Dipole fluctuations in a surrounding medium: recovering ε and ε′ from data

The problem

A model liquid of N = 512 rigid, nonpolarizable three-site molecules, of the SPC/E water type, fills V = 15.3 nm³ at T = 300 K. Each molecule has an assumed dipole μ = 2.35 D (debye). Five independent canonical simulations differ in the relative permittivity ε′ of the continuum around the sample. Each reports S = ⟨M²⟩ − ⟨M⟩², where M is the total dipole, from n = 1600 independent configurations. The readings were made for this exercise, and the results describe the model.

Run A: conducting boundary, ε′ = ∞, S = 10700 D²
Run B: ε′ = 30, S = 4840 D²
Run C: ε′ = 10, S = 2470 D²
Run D: vacuum, ε′ = 1, S = 441 D²
Run X: ε′ unrecorded, S = 1460 D²

Find the liquid's permittivity ε, its Kirkwood factor and the ε′ of run X, with standard errors. We use SI units and classical statistics, with Boltzmann's constant k. The liquid is isotropic, so ⟨M⟩ = 0 without an applied field and S is measured as the mean of M².

Beside "surrounded by a continuum"

Take a sphere of radius a with uniform polarization P = M/V. For a periodic system the sphere is built from copies of the cell, and M and V refer to one cell. With θ measured from P, the potentials −Er cos θ inside and −Ea³ cos θ/r² outside solve Laplace's equation and match at r = a. Continuity of the normal displacement requires ε₀E + P = −2ε′ε₀E, so

E = −λP/ε₀, with λ = 1/(2ε′ + 1).  (1)

Vacuum gives λ = 1/3 and a conductor λ = 0. The excess of (1) over its vacuum value, (1/3 − λ)P/ε₀, is the reaction field. Building up M against the field (1) costs the work λM²/(2ε₀V), the Ewald boundary term. Our premise is that ε′ enters the energy through this term alone:

U = U∞ + λM²/(2ε₀V) − M·E₀.  (2)

Here U∞ is the energy with conducting boundaries, and E₀ is the uniform field that external sources would produce in the empty cavity.

Beside "by linear response"

Two fields must be kept apart. The fluctuations measure the response to E₀. With E₀ along z, differentiating the Boltzmann average at zero field gives ∂⟨Mz⟩/∂E₀ = (⟨Mz²⟩ − ⟨Mz⟩²)/(kT) = S/(3kT). To first order the mean polarization is therefore

P = ε₀yE₀, with y = S/S₀ and S₀ = 3ε₀VkT.

The susceptibility χ = ε − 1 is defined by the macroscopic field inside the sample, which is E₀ plus the field (1): P = ε₀χ(E₀ − λP/ε₀). Eliminating P gives y = χ(1 − λy), or

1/y = 1/χ + λ.  (3)

Written out, this is the fluctuation formula

(ε − 1)(2ε′ + 1)/(2ε′ + ε) = (⟨M²⟩ − ⟨M⟩²)/(3ε₀VkT).  (4)

In Gaussian units 1/ε₀ is replaced by 4π.

Beside "ε is independent of ε′"

Assume that with conducting boundaries M is Gaussian, with weight exp[−M²/(2ε₀VkTχ₀)], which defines χ₀ > 0. By (2), another boundary multiplies this weight by exp[−λM²/(2ε₀VkT)]. The product is a Gaussian whose variance gives 1/y = 1/χ₀ + λ. Comparison with (3) shows that χ = χ₀ for every ε′. The boundary suppresses S and the internal field by the same factor 1 + λχ, and ε is unchanged.

Beside "solving for ε"

Each squared component of a zero-mean Gaussian M has a variance of twice its squared mean. Three components in n configurations give S the relative standard error

η = √[2/(3n)] = 2.04 %.

By (3), each run with known ε′ estimates u = 1/χ. To first order in η,

u = 1/y − λ, with standard error σ = η/y.  (5)

Subtracting λ lowers the value and leaves its error intact. Provided that σ ≪ u as well, the relative error of χ is

σ/u = (1 + λχ)η.  (6)

With S₀ = 151.3 D² the runs give the following values. The ranges of ε come from inserting u + σ and u − σ in ε = 1 + 1/u, so they do not require σ ≪ u.

A: u = 0.01414 ± 0.00029, ε = 71.7, range 70.3 to 73.2
B: u = 0.01486 ± 0.00064, ε = 68.3, range 65.5 to 71.3
C: u = 0.0136 ± 0.0013, ε = 74, range 68 to 82
D: u = 0.0097 ± 0.0070, ε = 104, range 61 to 368

The lopsided range of run D follows from (3): y stays below 1/λ however large χ becomes. In vacuum this ceiling is S = 3S₀ = 454 D². The reading lies 1.4 standard errors below it, and a reading at the ceiling would give infinite ε.

Why do readings with the same relative error fix ε so unequally? The plot shows S against ε from (3) for the four boundaries, at V = 15.3 nm³ and T = 300 K, with each reading placed at the ε it implies. With a conductor S keeps growing in proportion to ε − 1, whereas the other curves bend toward their ceilings S₀/λ, and at run D the vacuum curve is so flat that a change of 2.0 % in S moves ε a long way.

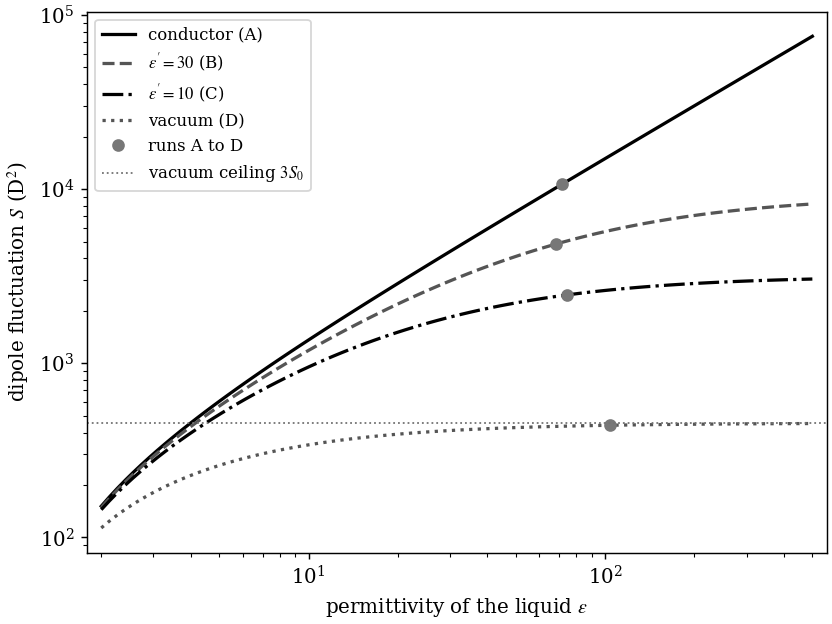

Beside "combining the runs"

We average u, whose errors are symmetric to first order in η. With weights wᵢ = 1/σᵢ² for runs A to D, minimizing Q = Σwᵢ(uᵢ − u)² gives

ū = Σwᵢuᵢ/Σwᵢ = 0.01423, with error σ̄ = 1/√(Σwᵢ) = 0.00026.

Since |dε/du| = χ², the permittivity is

ε = 71.3 ± 1.3.

Run A carries 79 % of the weight. The minimum is Q = 1.7, below the value 3 expected for four readings and one fitted parameter. The data are thus consistent with a single ε, although S varies by a factor of 24.

An error shared by all runs does not average out. If the product VT is overstated by a small fraction δ, each 1/y grows by that fraction and the relative weights stay fixed. Then ū shifts by (ū + λ̄)δ, where λ̄ is the weighted mean of λ, and χ changes by the fraction −(1 + λ̄χ)δ = −1.36 δ.

Beside "the same formula gives ε′"

For run X, equation (3) yields λ = 1/y − ū = 0.0894. This run did not enter ū, so the two errors add in quadrature: σ(λ) = √[(η/y)² + σ̄²] = 0.0021. From ε′ = (1/λ − 1)/2 and σ(ε′) = σ(λ)/(2λ²),

ε′ = 5.09 ± 0.13.

Treating run X as if its boundary were conducting would give ε = 1 + y = 10.7 instead of 71.3.

Beside "the Kirkwood factor"

The ratio S/(Nμ²) depends on the boundary; for run A it is 3.78. We define the Kirkwood factor g as this ratio for a sample embedded in a medium of its own permittivity. Setting ε′ = ε in (4) gives

g = [S₀/(Nμ²)] (ε − 1)(2ε + 1)/(3ε).

The error of ε carries through with dg/dε = [S₀/(Nμ²)] (2 + 1/ε²)/3, so g = 2.52 ± 0.05 for the assumed μ.

Beside "equal effort"

Equation (6) compares runs with equal n. To compare runs of equal duration t₀, assume that M performs overdamped Brownian motion in its free energy M²/(2ε₀Vy), with a friction independent of ε′. Its correlation function then decays as exp(−t/τ), with τ proportional to y. For this Gaussian process the fluctuations of M² decay as exp(−2t/τ), whose integral over positive t is τ/2. For t₀ ≫ τ the time average has

η² = (2/3)(2/t₀)(τ/2) = 2τ/(3t₀).

Since y = χ/(1 + λχ), faster relaxation lowers η by the factor √(1 + λχ), which cancels part of the amplification in (6). At the fitted ε, and for runs long enough that σ ≪ u, the error of ε in vacuum exceeds that with a conductor by a factor of 24.4 at equal n and 4.9 at equal duration. Both factors increase with λ, so under either comparison the conducting boundary determines ε most precisely.